Bogomolny equations at κ = 1/√2

1. Functional and conventions

SI units are used. The superconductor is isotropic and fills all space. The field B = curl A points along z, and nothing depends on z. The order parameter ψ = f exp(iθ) has f = 1 in the uniform superconductor. It is taken as the complex conjugate of the electron-pair amplitude, so it couples to A as a positive charge 2e.

Let Φ₀ = h/2e, let Bc = μ₀Hc be the thermodynamic critical field, and let ξ be the coherence length. The Ginzburg-Landau free energy per unit length, counted from the uniform state, is

F = ∫ d²r { (Bc²/μ₀) [ ξ² |(∇ − 2πiA/Φ₀)ψ|² + (1 − f²)²/2 ] + B²/(2μ₀) }.   (1)

The penetration depth λ is defined by writing the A² term at ψ = 1 as A²/(2μ₀λ²). This gives

Φ₀ = 2√2 π Bc λ ξ,   κ = λ/ξ.   (2)

Measure lengths in λ and set

a = 2πλA/Φ₀,   D = ∇ − ia,   D± = Dx ± iDy,
b = curl a = ∂x ay − ∂y ax = κB/(√2 Bc),
ρ = f²,   w = (1 − ρ)/2,   j = Im(ψ*Dψ) = ρ(∇θ − a).

Then F = εE, with ε = Bc²ξ²/μ₀ and

E = ∫ η d²r,   η = |Dψ|² + b² + 2κ²w².   (3)

At κ = 1/√2 the scales reduce to

ξ = √2 λ,   Φ₀ = 4πλ²Bc,   b = B/(2Bc),   2πε = HcΦ₀.   (4)

Decay premise: the fields are smooth, and w, b, Dψ and their derivatives fall off exponentially at large r. On a large circle a then tends to ∇θ. Since ψ is single-valued, Stokes' theorem gives

∫ b d²r = 2πN,   that is Φ = NΦ₀,   (5)

with N the integer winding number of θ. Take N ≥ 0. The map ψ → ψ*, a → −a leaves E unchanged, reverses N and exchanges D₊ with D₋, so it covers N < 0.

Two pointwise identities hold for any smooth ψ and a. Define s = 2 Im[(Dxψ)* Dyψ]. Multiplying out the modulus gives

|D±ψ|² = |Dψ|² ∓ s.   (6)

The product rule ∂x(ψ*χ) = (Dxψ)*χ + ψ*Dxχ, its counterpart in y, and the commutator [Dx, Dy] = −ib give

curl j = s + Im(ψ*[Dx, Dy]ψ) = s − ρb.   (7)

2. First route: completing squares

The method is to bound E from below at fixed N, without using the field equations.

Step 1. Eliminate s between (6) and (7):

|Dψ|² = |D₊ψ|² + ρb + curl j.

Step 2. Complete the square in the field and potential terms:

b² + 2κ²w² = (b − w)² + 2wb + (2κ² − 1)w².

Step 3. Add the two lines. Because ρ + 2w = 1, the cross terms combine to ρb + 2wb = b:

η = |D₊ψ|² + (b − w)² + (2κ² − 1)w² + b + curl j.   (8)

Step 4. Integrate over the plane. The last term becomes the line integral of j on a large circle, which vanishes by the decay premise. The term b gives 2πN by (5). At κ = 1/√2 the third term drops out, leaving

E = 2πN + ∫ [ |D₊ψ|² + (b − w)² ] d²r.   (9)

Step 5. The integrand is non-negative, so E ≥ 2πN. By (4) and (5) this reads

F ≥ HcΦ.   (10)

In Gaussian units the right side is written HcΦ/4π.

Step 6. Equality means that both squares vanish at every point:

D₊ψ = 0,   b = w.   (11)

These are the Bogomolny equations. With b = B/(2Bc) they read

(Dx + iDy)ψ = 0,   B = Bc(1 − f²).

A solution of (11) attains the bound, so it minimises F at its flux, and its energy per length is HcΦ.

3. Second route: field equations, virial theorem and maximum principle

The method is to start from an arbitrary stationary point of E, not assumed to be a minimum, and to show that it obeys (11).

Step 1. Field equations. Varying ψ* in (3) gives

D²ψ = −κ²(1 − ρ)ψ,   (12)

where D² = Dx² + Dy². A variation of a changes η by −2j·δa + 2b curl δa. Integration by parts gives Ampère's law,

jx = ∂y b,   jy = −∂x b.   (13)

Step 2. Equations for w and b. The product rule gives ∇²ρ = 2|Dψ|² + 2 Re(ψ*D²ψ). Insert (12) and ρ = 1 − 2w:

(−∇² + 2κ²ρ) w = |Dψ|².   (14)

From (13), curl j = −∇²b. With (7),

(−∇² + ρ) b = s.   (15)

At κ = 1/√2 the operators in (14) and (15) coincide. Subtract and add the two equations and use (6):

(−∇² + ρ)(w − b) = |D₊ψ|²,
(−∇² + ρ)(w + b) = |D₋ψ|².   (16)

Step 3. A pointwise inequality. Let v be either w − b or w + b. Suppose that v < 0 in some region. There (16) gives ∇²v ≤ ρv ≤ 0, so v is superharmonic. It vanishes on the edge of the region and at infinity. The minimum principle then gives v ≥ 0 inside, a contradiction. Both combinations are therefore non-negative:

|b| ≤ w.   (17)

Step 4. Virial theorem. Dilate the solution by a factor t:

ψ(r) → ψ(r/t),   a(r) → a(r/t)/t.

The area element gains t², the density |Dψ|² gains t⁻², and b² gains t⁻⁴. Hence

E(t) = ∫ |Dψ|² d²r + t⁻² ∫ b² d²r + 2κ²t² ∫ w² d²r.

Up to a gauge transformation, the variation per unit t at t = 1 is δψ = −r·Dψ, δa = b(y, −x). It decays exponentially, so stationarity applies to it and dE/dt = 0 at t = 1. This gives ∫ b² d²r = 2κ² ∫ w² d²r. At κ = 1/√2,

∫ (w − b)(w + b) d²r = 0.   (18)

Step 5. By (17) the integrand of (18) is non-negative, so it vanishes everywhere. At any chosen point, one of the two factors is thus zero.

Hopf's strong maximum principle applies on the connected plane, since ρ is non-negative and bounded. It states that a function v ≥ 0 with (−∇² + ρ)v ≥ 0 is either positive everywhere or zero everywhere. One of the two factors therefore vanishes identically.

If it is w + b, then 2πN = −∫ w d²r ≤ 0. With N ≥ 0 and w ≥ 0 this forces w = b = 0, so w − b vanishes as well. In both cases b = w.

Step 6. With b = w, the left side of the first equation in (16) is zero. Hence D₊ψ = 0, and (11) is recovered.

Step 7. Energy. Integrating (14) over the plane at κ = 1/√2 gives ∫ |Dψ|² d²r = ∫ ρw d²r. Insert this and b = w in (3):

E = ∫ (ρw + 2w²) d²r = ∫ w d²r = ∫ b d²r = 2πN.

Every stationary point with N ≥ 0 thus obeys the Bogomolny equations and has F = HcΦ.

4. Consequences at κ = 1/√2

One equation for f. Where ψ ≠ 0, divide D₊ψ = 0 by ψ and separate real and imaginary parts:

ax = ∂xθ + ∂y ln f,   ay = ∂yθ − ∂x ln f.   (19)

Near a zero, choose χ with (∂x + i∂y)χ = i(ax + i ay). Then ψ exp(−χ) obeys the Cauchy-Riemann equations and is holomorphic in x + iy. The zeros are therefore isolated and have positive integer winding. List them as r₁, …, r_N, repeated according to multiplicity, so that curl ∇θ = 2π Σ δ(r − rᵢ).

The curl of (19) is b = 2π Σ δ(r − rᵢ) − ∇² ln f. Set b = (1 − f²)/2 and restore the unit of length:

λ²∇² ln f² = f² − 1 + 4πλ² Σ δ(r − rᵢ).   (20)

Vortices do not interact. By Taubes' existence theorem, for any N points in the plane, repeats allowed, (20) has a unique solution with f → 1 at infinity, and the resulting fields obey the decay premise. Its energy is NHcΦ₀ wherever the points lie. There is thus no force between vortices, and an N-fold vortex costs the same as N separate ones. At each centre f = 0, so B = Bc.

Lower critical field. In an applied field H the Gibbs energy per length is G = F − HΦ. Its minimum at fixed N is (Hc − H)NΦ₀. This is positive for H < Hc and negative for H > Hc, so Hc1 = Hc.

Upper critical field. Hc2 is the largest uniform field at which the linearised form of (12), −D²ψ = κ²ψ, has a normalisable solution. The commutator gives

−D² = −D₋D₊ + b.

The operator −D₋D₊ is non-negative because −D₋ is the adjoint of D₊. In the gauge a = b(−y, x)/2 it annihilates exp(−br²/4). The lowest eigenvalue of −D² is therefore b, and the threshold is b = κ². This means Hc2 = √2 κHc, so at κ = 1/√2

Hc1 = Hc = Hc2.

Wall energy. Take a real ψ = f(x) and a = (0, a(x)), with the normal phase at x → −∞, the superconductor at x → +∞, and H = Hc. A prime denotes d/dx, so b = a′ and jy = −aρ.

By (4), the term −HcB adds −b to η. The Gibbs density g = η − b vanishes in the superconductor (w = b = 0) and in the normal phase (w = b = 1/2). The wall energy per area is thus σ = (ε/λ) ∫ g dx. From (8),

g = (f′ + af)² + (b − w)² − (aρ)′.

For profiles with aρ → 0 at both ends, σ ≥ 0. To make both squares vanish, put U = ln f² and a = −U′/2. Then b = w becomes U″ = exp U − 1. Its first integral, with U and U′ tending to zero in the superconductor, is

U′² = 2(exp U − 1 − U).

The right side is positive for U < 0. So U rises monotonically from −∞, where U ≈ −x²/2, to 0, which it approaches as exp(−x). The product aρ = −U′ exp(U)/2 vanishes at both ends. This profile is the minimising wall, and

σ = 0.

5. Numerical illustration

Trial vortex. In reduced units take N = 1, θ equal to the polar angle, and f = tanh(cr) with an assumed trial value c = 0.6. Choose the azimuthal potential 1/r − (df/dr)/f, which satisfies (19) and removes the first square in (9).

Direct integration of (3) gives E/2π = 1.00026. The remaining square gives ∫ (b − w)² d²r/2π = 0.00026, which is the excess over 1 required by (9).

The field b of the trial vortex is compared in the figure with w = (1 − f²)/2, which it would equal everywhere in an exact solution of (11); f is also shown, all for c = 0.6. As f rises towards 1, b and w fall to zero almost together, starting from b = 0.48 and w = 1/2 at the centre. The small gap between them is the only source of the excess energy in (9), which is why the trial vortex lies so close to the bound.

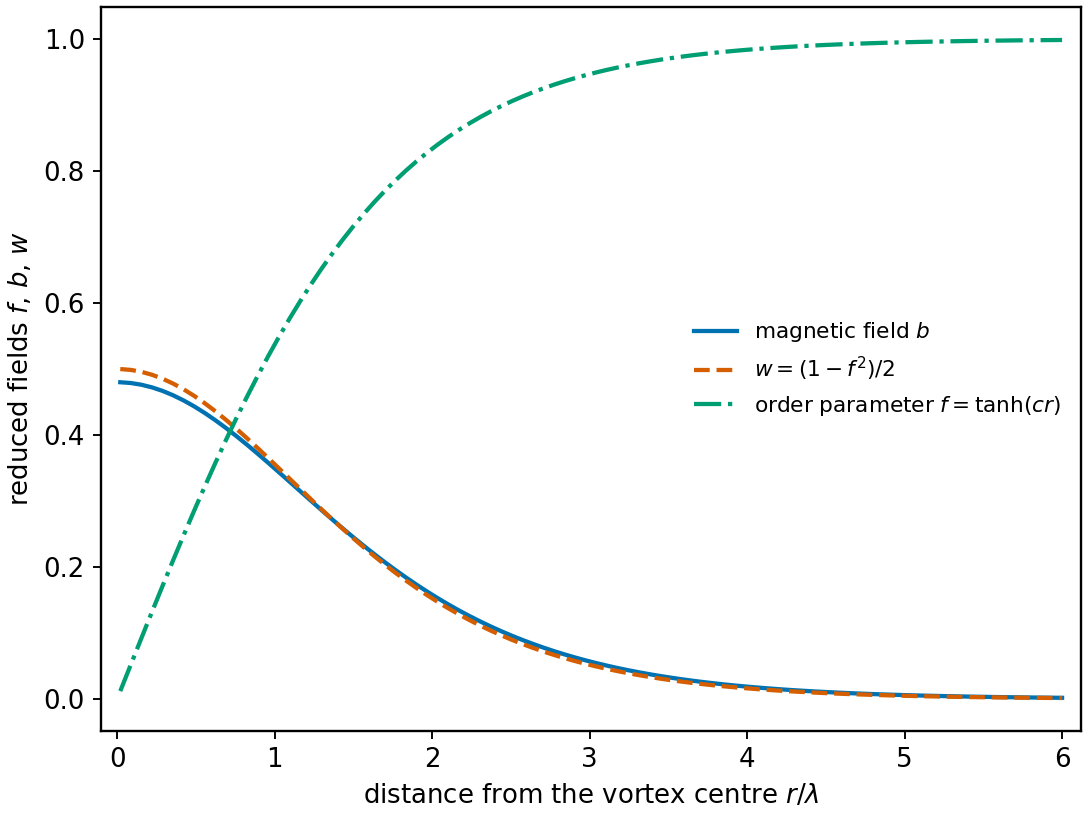

Model of nitrogen-doped Ta. Represent the doped metal by the functional (1), with κ = κ₀ + kn assumed linear in the nitrogen content n in at.%. The assumed parameters are κ₀ = 0.4, k = 1 per at.%, and Bc = 10 mT at the working temperature, independent of n. The following values belong to this model.

• κ = 1/√2 is reached at n = (1/√2 − κ₀)/k = 0.307 at.%.
• There λ = √(Φ₀/(4πBc)) = 128 nm and ξ = 181 nm.
• The three critical fields coincide at Hc = 7960 A/m.
• Each flux quantum costs HcΦ₀ = 1.65 × 10⁻¹¹ J/m, at any vortex spacing.

6. What each route assumes

Both routes assume the local, isotropic functional (1), with a quartic potential and coefficients independent of position. Both take κ = 1/√2, fields independent of z, the whole plane and the decay premise. They share the identities (6) and (7), and neither uses the other's conclusion. In both, the existence of solutions with prescribed zeros is supplied by Taubes' theorem.

The first route assumes no field equation. It needs the flux fixed by (5) and the vanishing of the line integral of j. The value of κ enters by cancelling the term (2κ² − 1)w² in (8). The bound (10) holds for every configuration that obeys the decay premise, stationary or not. The argument identifies the minima and leaves open whether stationary points exist above them.

The second route assumes that (12) and (13) hold. It needs a domain that dilations map onto itself, for (18), and a connected domain with w and b vanishing at infinity, for the maximum principles. In reaching (11), the value of κ enters twice: it makes the operators in (14) and (15) equal, and it makes the factors of the virial integrand the combinations w − b and w + b of (16). The argument covers every stationary point, so it excludes a static vortex-antivortex pair: the zeros of a solution of (11) all wind in the same sense. It makes no comparison with non-stationary configurations, so it does not by itself prove that the solutions are minima.

Together the routes show that, at κ = 1/√2 and flux Φ = NΦ₀ ≥ 0, the stationary points, the minima and the solutions of (11) are the same set, with energy per length HcΦ.